Dear colleague,

Six angles surround the carbon of CH₄, but four bond directions have five internal degrees of freedom. The problem below finds what the surplus coordinate does to the harmonic wavenumbers and to the force constants that you fit to them.

## Problem

Take a model methane with bond lengths $r_i$, angles $\theta_{ij}$ and the mass-independent potential

$$V=\frac k2\sum_i(r_i-r)^2+\frac{fr^2}{2}\sum_{i<j}(\theta_{ij}-\theta_{\rm n})^2 .$$

The assumed parameters are $r$ = 1.1 Å, $k$ = 500 N/m, $f$ = 50 N/m and a natural angle $\theta_{\rm n}$ = 115°. The masses are $m_{\rm H}$ = 1.008 amu and $m_{\rm C}$ = 12 amu, with reciprocals $\mu_{\rm H}$ and $\mu_{\rm C}$. Angles in formulas are in radians. At the tetrahedral angle $\theta_0=\arccos(-1/3)$ each angle spring is strained by $\delta=\theta_0-\theta_{\rm n}$ = −0.0965 rad.

Consider harmonic vibrations of the nonrotating molecule about the tetrahedron. With $\Delta r_i=r_i-r$ and $\alpha_{ij}=\theta_{ij}-\theta_0$, use the ten lengths

$$S=(\Delta r_1,\dots,\Delta r_4,\;r\alpha_{12},\dots,r\alpha_{34})^T .$$

In the fifteen Cartesian displacements $x$, they are $S=Bx+O(x^2)$. Let $M$ be the diagonal Cartesian mass matrix and $G=BM^{-1}B^T$. Let $g$ and $F$ be the gradient and Hessian of $V$ at $S=0$, with all ten coordinates treated as independent.

1. Find the linear redundancy $c^TB=0$ and reduce $G$ to blocks.
2. Show that $F\to F+ca^T+ac^T$ leaves the nonzero roots of $GF$ unchanged for any vector $a$.
3. Invert $B$ as far as possible, and find the result of asking for $\theta_{12}$ alone to open by 1°.
4. Show that the tetrahedron is an equilibrium although $g\ne0$, and derive the Cartesian Hessian.
5. Compute the wavenumbers with and without the contribution of $g$. Can they determine $g$?

## Solution

### 1. The redundancy

The unit vectors from carbon to the hydrogens of the tetrahedron obey $\mathbf e_i\cdot\mathbf e_j=-1/3$ for $i\ne j$ and $\sum_i\mathbf e_i=0$. Write $\mathbf d_i=\mathbf x_i-\mathbf x_{\rm C}$ for the displacement of hydrogen $i$ relative to carbon. Differentiating the bond lengths and the cosines of the angles gives

$$(Bx)_i=\mathbf e_i\cdot\mathbf d_i,\qquad (Bx)_{ij}=-\frac{(\mathbf e_i+3\mathbf e_j)\cdot\mathbf d_i+(\mathbf e_j+3\mathbf e_i)\cdot\mathbf d_j}{2\sqrt2}.$$

In the sum of the six angle rows, $\mathbf d_i$ multiplies $\sum_{j\ne i}(\mathbf e_i+3\mathbf e_j)=0$. Hence

$$c^TB=0,\qquad c=(0,0,0,0,1,1,1,1,1,1)^T,$$

and $Gc=BM^{-1}(B^Tc)=0$. Conversely, $v^TGv=|M^{-1/2}B^Tv|^2$ shows that every null vector $v$ of $G$ is a redundancy.

The mass-weighted products of the rows of $B$ are:

| Pair of coordinates | Element of $G$ |
|---|---|
| bond with itself | $\mu_{\rm H}+\mu_{\rm C}$ |
| two different bonds | $-\mu_{\rm C}/3$ |
| bond and an angle containing it | $-2\sqrt2\,\mu_{\rm C}/3$ |
| bond and any other angle | $+2\sqrt2\,\mu_{\rm C}/3$ |
| angle with itself | $2\mu_{\rm H}+8\mu_{\rm C}/3$ |
| adjacent angles (one shared bond) | $-\mu_{\rm H}/2$ |
| opposite angles | $-8\mu_{\rm C}/3$ |

The angle space splits into three orthogonal parts. One lies along $c$. The $E$ part has two dimensions, with opposite angles changing equally and zero sum. The $T_2$ part has three, with opposite angles changing oppositely. I call the projectors on the last two $P_E$ and $P_T$.

Equal stretches of all bonds form the $A_1$ coordinate. The $T_2$ stretch $(\Delta r_1+\Delta r_2-\Delta r_3-\Delta r_4)/2$ couples to the bend $r(\alpha_{12}-\alpha_{34})/\sqrt2$, and two more such pairs follow by permutation. The blocks are

$$G_A=\mu_{\rm H},\qquad G_E=3\mu_{\rm H},\qquad G_T=\begin{pmatrix}G_{ss}&G_{sb}\\G_{sb}&G_{bb}\end{pmatrix}=\begin{pmatrix}\mu_{\rm H}+\frac43\mu_{\rm C}&-\frac83\mu_{\rm C}\\-\frac83\mu_{\rm C}&2\mu_{\rm H}+\frac{16}3\mu_{\rm C}\end{pmatrix}.$$

In amu⁻¹, $G_A$ = 0.9921, $G_E$ = 2.976, $G_{ss}$ = 1.103, $G_{sb}$ = −0.2222 and $G_{bb}$ = 2.429. Since $\det G_T=2\mu_{\rm H}(\mu_{\rm H}+4\mu_{\rm C})>0$, the rank of $G$ is nine, and $c$ spans all the linear redundancies.

### 2. The freedom in F

The products $XY$ and $YX$ have the same nonzero eigenvalues. With $X=B$ and $Y=M^{-1}B^TF$, the nonzero roots of $GF$ are therefore those of $M^{-1}B^TFB$. Because $c^TB=0$,

$$B^T(F+ca^T+ac^T)B=B^TFB ,$$

so these roots do not depend on $a$.

### 3. The generalised inverse

Define $G^-$ by inverting each of the blocks above and setting $G^-c=0$. Then $GG^-=\mathbb 1-cc^T/6$, and

$$A=M^{-1}B^TG^-\quad\text{obeys}\quad BA=\mathbb 1-\tfrac16cc^T,\qquad BAB=B .$$

A rigid translation or infinitesimal rotation $t$ has $Bt=0$, so $t^TMA=0$. Thus, whenever $c^TS=0$, the displacement $x=AS$ reproduces $S$ to first order and satisfies the Eckart conditions $t^TMx=0$.

Any component along $c$ is projected out. If you ask for $\theta_{12}$ alone to open by 1°, you get, to first order, an opening of 5/6 of a degree, with each other angle closing by 1/6 of a degree and the bond lengths unchanged.

### 4. The tension term

For our potential, $F$ is diagonal with four entries $k$ and six entries $f$, and $g=\gamma c$ with $\gamma=fr\delta$ = −5.31 × 10⁻¹⁰ N. The Cartesian gradient is $B^Tg=\gamma B^Tc=0$, so the tetrahedron is an equilibrium. The chain rule gives its Cartesian Hessian:

$$W=B^TFB+\sum_{n=1}^{10}g_n\frac{\partial^2S_n}{\partial x\,\partial x^T}.$$

The last term is $\gamma r$ times the Hessian of $\sum_{i<j}\alpha_{ij}$, so we need that sum to second order.

Four vectors in three dimensions are linearly dependent. The $4\times4$ matrix of scalar products of the bond directions therefore has a zero eigenvalue at every geometry. At the tetrahedron its null vector is $u=(1,1,1,1)^T/2$, and its other three eigenvalues are $4/3$. A distortion adds a matrix $D$ with zero diagonal and

$$D_{ij}=\cos\theta_{ij}-\cos\theta_0=-\tfrac{2\sqrt2}{3}\alpha_{ij}+\tfrac16\alpha_{ij}^2+O(\alpha^3).$$

By second-order perturbation theory, the eigenvalue stays zero if

$$u^TDu-\tfrac34\left[|Du|^2-(u^TDu)^2\right]=O(\alpha^3).$$

It follows that $u^TDu$ and $\sum\alpha_{ij}$ are of second order, so $(u^TDu)^2$ drops out. Put $\alpha_E^2=|P_ES|^2/r^2$ and $\alpha_T^2=|P_TS|^2/r^2$. To second order,

$$u^TDu=-\tfrac{\sqrt2}{3}\sum_{i<j}\alpha_{ij}+\tfrac1{12}(\alpha_E^2+\alpha_T^2),\qquad |Du|^2=\tfrac29\sum_i\Big(\sum_{j\ne i}\alpha_{ij}\Big)^2=\tfrac49\alpha_T^2 .$$

The last equality holds because the three angles at a bond sum to zero in an $E$ pattern, while in a $T_2$ pattern the squares of these four sums add to $2\alpha_T^2$. Solving for the angle sum gives

$$\sum_{i<j}\alpha_{ij}=\frac{\alpha_E^2-3\alpha_T^2}{4\sqrt2}+O(\alpha^3).$$

The right side is already quadratic, so we may insert $S=Bx$ there:

$$\boxed{W=B^T(F+T)B,\qquad T=\frac{\gamma}{2\sqrt2\,r}\,(P_E-3P_T).}$$

The matrix $T$ is the Urey–Bradley tension term. In my sign convention $\gamma<0$ means that the angles push to open. A Urey–Bradley potential $\phi(q)$ between hydrogens a distance $q=2r\sin(\theta/2)$ apart, with its radial gradient balanced by the bonds, would contribute $\phi'(q)\cos(\theta_0/2)$ to $\gamma$.

### 5. Wavenumbers

The equation of motion $M\ddot x=-Wx$ makes the squared angular frequencies $\lambda$ the nonzero roots of $G(F+T)$. The effective bending constants are

$$f_E=f\Big(1+\frac{\delta}{2\sqrt2}\Big),\qquad f_T=f\Big(1-\frac{3\delta}{2\sqrt2}\Big).$$

Their values, $f_E$ = 48.29 N/m and $f_T$ = 55.12 N/m, are positive, as is $k$, so the equilibrium is stable. With $\tau=kG_{ss}+f_TG_{bb}$, the blocks give

$$\lambda_A=\mu_{\rm H}k,\qquad\lambda_E=3\mu_{\rm H}f_E,\qquad\lambda_\pm=\tfrac12\Big(\tau\pm\sqrt{\tau^2-4kf_T\det G_T}\Big).$$

The wavenumber is $\tilde\nu=\sqrt\lambda/(2\pi c_0)$, where $c_0$ is the speed of light. Omitting $T$ amounts to setting $f_E=f_T=f$. The model's results are:

| Mode | $\lambda$ with $T$ (s⁻²) | $\tilde\nu$ with $T$ (cm⁻¹) | $\tilde\nu$ without $T$ (cm⁻¹) |
|---|---|---|---|
| $A_1$ stretch | 2.99 × 10²⁹ | 2902 | 2902 |
| $E$ bend | 8.66 × 10²⁸ | 1562 | 1589 |
| $T_2$ stretch, $\lambda_+$ | 3.34 × 10²⁹ | 3069 | 3068 |
| $T_2$ bend, $\lambda_-$ | 7.87 × 10²⁸ | 1489 | 1419 |

The tension lowers the $E$ bend by 27 cm⁻¹ and raises the $T_2$ bend by 70 cm⁻¹.

The wavenumbers $\tilde\nu$ of the two bends are plotted against the natural angle $\theta_{\rm n}$, with $k$ = 500 N/m, $f$ = 50 N/m and the masses held fixed. Without $T$ they do not depend on $\theta_{\rm n}$, and they agree with the full result only at $\theta_{\rm n}=\theta_0$ = 109.5°, where the springs are unstrained. With $T$ the $E$ bend falls and the $T_2$ bend rises more steeply as $\theta_{\rm n}$ grows, so that their order reverses a few degrees beyond the assumed 115°.

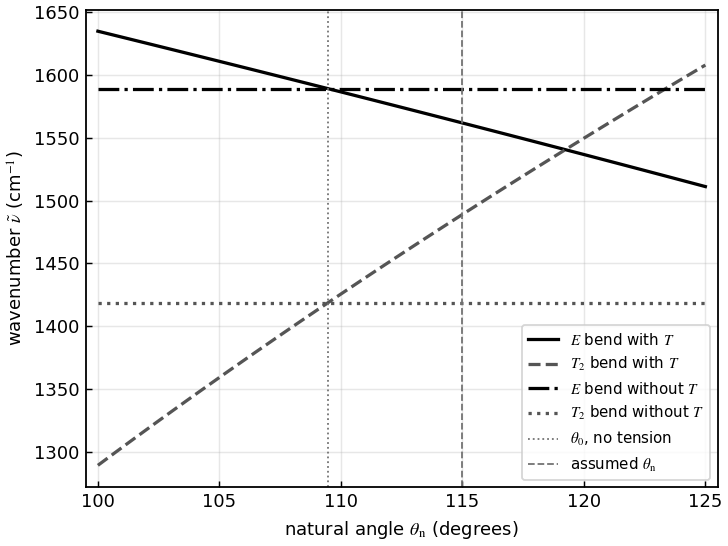

To see whether your fit can determine $\gamma$, let $\mathbb 1_\alpha$ be the identity on the angles, and let $N$ have entries 1 between adjacent angles and 0 elsewhere. The eigenvalues of $N$ on $c$, $E$ and $T_2$ are $4$, $-2$ and $0$, so

$$P_E-3P_T=-3\,\mathbb 1_\alpha-2N+\tfrac{11}{6}cc^T .$$

By part 2, the last term does not contribute to $W$. A field with no linear term therefore has the same $W$ if it has the same $k$, the diagonal bending constant $f_T$, and an off-diagonal element $-\gamma/(\sqrt2\,r)$ = 3.41 N/m between adjacent angles.

Since $W$ contains no masses, the harmonic wavenumbers of no isotopologue can separate these two fields. If you assume the diagonal $F$ of this problem, you can extract the tension as $\gamma=r(f_E-f_T)/\sqrt2$.